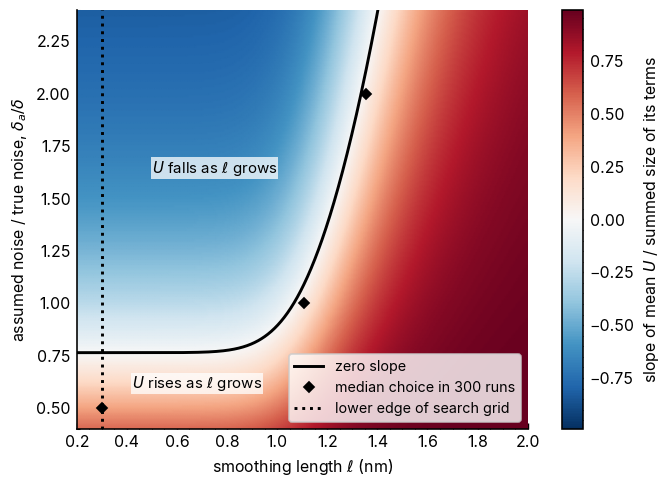

Next, test why the best smoothing length disappears when the noise is underestimated. The data are synthetic force records of a growing film, with independent errors. $U$ estimates the squared error of the smoothed force, and the $\ell$ with the smallest $U$ is chosen.

Follow a horizontal line to the right. Where it passes from blue to red, mean $U$ has a minimum. Below the flat part of the black curve there is no such crossing.

The flatness suggests the cause. At small $\ell$ the signal is hardly distorted, and two noise terms compete. Per fitted degree of freedom, $U$ adds a charge $2\delta_a^2$, while fitting noise lowers the residual by a fixed multiple of $\delta^2$. Both totals shrink alike as $\ell$ grows, so their balance is independent of $\ell$. Twice the square of the plateau height gives that multiple: between 1.1 and 1.2.

**Run 1: move the edge.** Start the search grid at 0.5 nm. The lowest diamond should move with the edge; the other two should stay.

**Run 2: change the signal.** Halve the width of the stress peak and recompute the map. The rising branch should shift left, but the plateau should keep its height.

**Run 3: approach the plateau.** Try ratios just above and below it. Pale colour means a weak slope, so record the full spread of chosen $\ell$, not only the median.